# Au on n-Ge: does the onset of inversion mean that holes set the field?

I model the contact in equilibrium: uniform, fully ionised donors $N_D$, a thick semiconductor, and Boltzmann statistics for both carriers. The barrier $\phi_{Bn}$ is an energy and is my variable. Upward band bending $\psi$ is positive, $u=q\psi/kT$, and subscripts $s$ and $0$ mean the metal interface and the bulk. With $\phi_n=(E_c-E_F)_{\rm bulk}$, $q\psi_s=\phi_{Bn}-\phi_n$.

Inputs: 300 K; $N_D$ = 10¹⁵ cm⁻³; gap 0.66 eV (compiled value, Wing 2021); relative permittivity 16.2 (compiled value, Ioffe Institute); assumed band densities $N_c$ = 10¹⁹ cm⁻³ and $N_v$ = 5 × 10¹⁸ cm⁻³. The results are therefore the model's.

The hole density at the metal is $p_s=N_v e^{-(E_g-\phi_{Bn})/kT}$. Setting $p_s=N_D$ gives the onset

$$\phi_{\rm on}=E_g-kT\ln\frac{N_v}{N_D}=E_g-\phi_n+kT\ln\frac{N_c}{N_v}-kT\ln\frac{n_0}{N_D}.$$

The last term is 0.011 meV here and vanishes for $n_0=N_D$. I get $\phi_{\rm on}$ = 0.440 eV.

## Wrong attempt: the surface field at onset

**This attempt is wrong.** At onset the holes match the donors, so I let holes dominate the field and keep their term alone:

$$F_s=\sqrt{\frac{2kT(p_s-p_0)}{\varepsilon}}.$$

Wrong answer: 2400 V/cm.

## Symptom

With the same $\psi_s$ but the hole charge removed, donors and electrons alone give 6270 V/cm. Holes add positive charge to positive donor charge, so including them cannot lower the field. My answer is lower.

## Faulty line

"The holes match the donors, so holes dominate the field." The equality $p_s=N_D$ compares densities at one plane. The squared field adds up charge over the whole band bending.

## Mended derivation

Poisson's equation is $\psi''=\rho/\varepsilon$, with $\rho=q(N_D-n_0e^{-u}+p_0e^{u})$ and bulk neutrality $n_0=N_D+p_0$. I multiply by $\psi'$ and integrate from the field-free bulk:

$$F_s^2=\frac{2kT}{\varepsilon}(D+H),$$

$$D=N_Du_s-n_0(1-e^{-u_s}),\qquad H=p_s-p_0.$$

At onset $u_s$ = 7.80, and the field is **6710 V/cm**. Holes supply 12.8 % of $F_s^2$.

Holes supply half when $H=D$. Neutrality turns this into

$$p_s=N_D\left(\frac{q\psi_s}{kT}-1\right)+n_s.$$

So $p_s$ must be comparable with $N_Dq\psi_s/kT$, not with $N_D$. Above onset $H-D$ rises with $u_s$, because its derivative $p_s+n_s-N_D$ is positive. It is negative at onset, so there is one crossing above it: $u_s$ = 10.0, $p_s/N_D$ = 9.00, $\phi_{Bn}$ = 0.497 eV.

$\phi_{Bn}$ is varied in the plot of the surface field, with $T$ = 300 K and $N_D$ = 10¹⁵ cm⁻³ held fixed; two further curves keep only $D$ or only $H$. At onset the curve for holes alone lies far below the one for donors and electrons, and the full field is still close to the latter. The two partial curves meet only at the higher marked barrier, and beyond it the hole term is the larger.

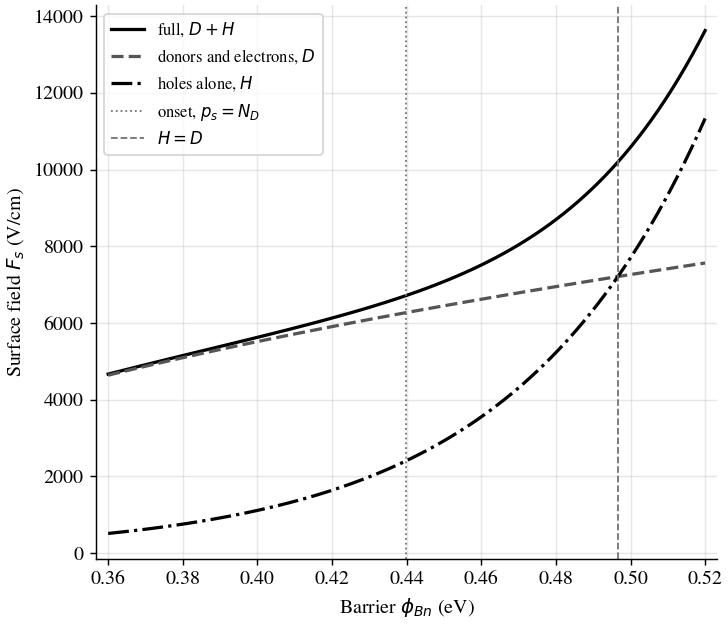

## Size of the error

The true field at onset is 2.79 times my wrong one. Taking onset as the barrier at which holes supply half of $F_s^2$ places that barrier too low by

$$kT\ln\frac{p_s}{N_D},$$

evaluated at the crossing: 56.8 meV.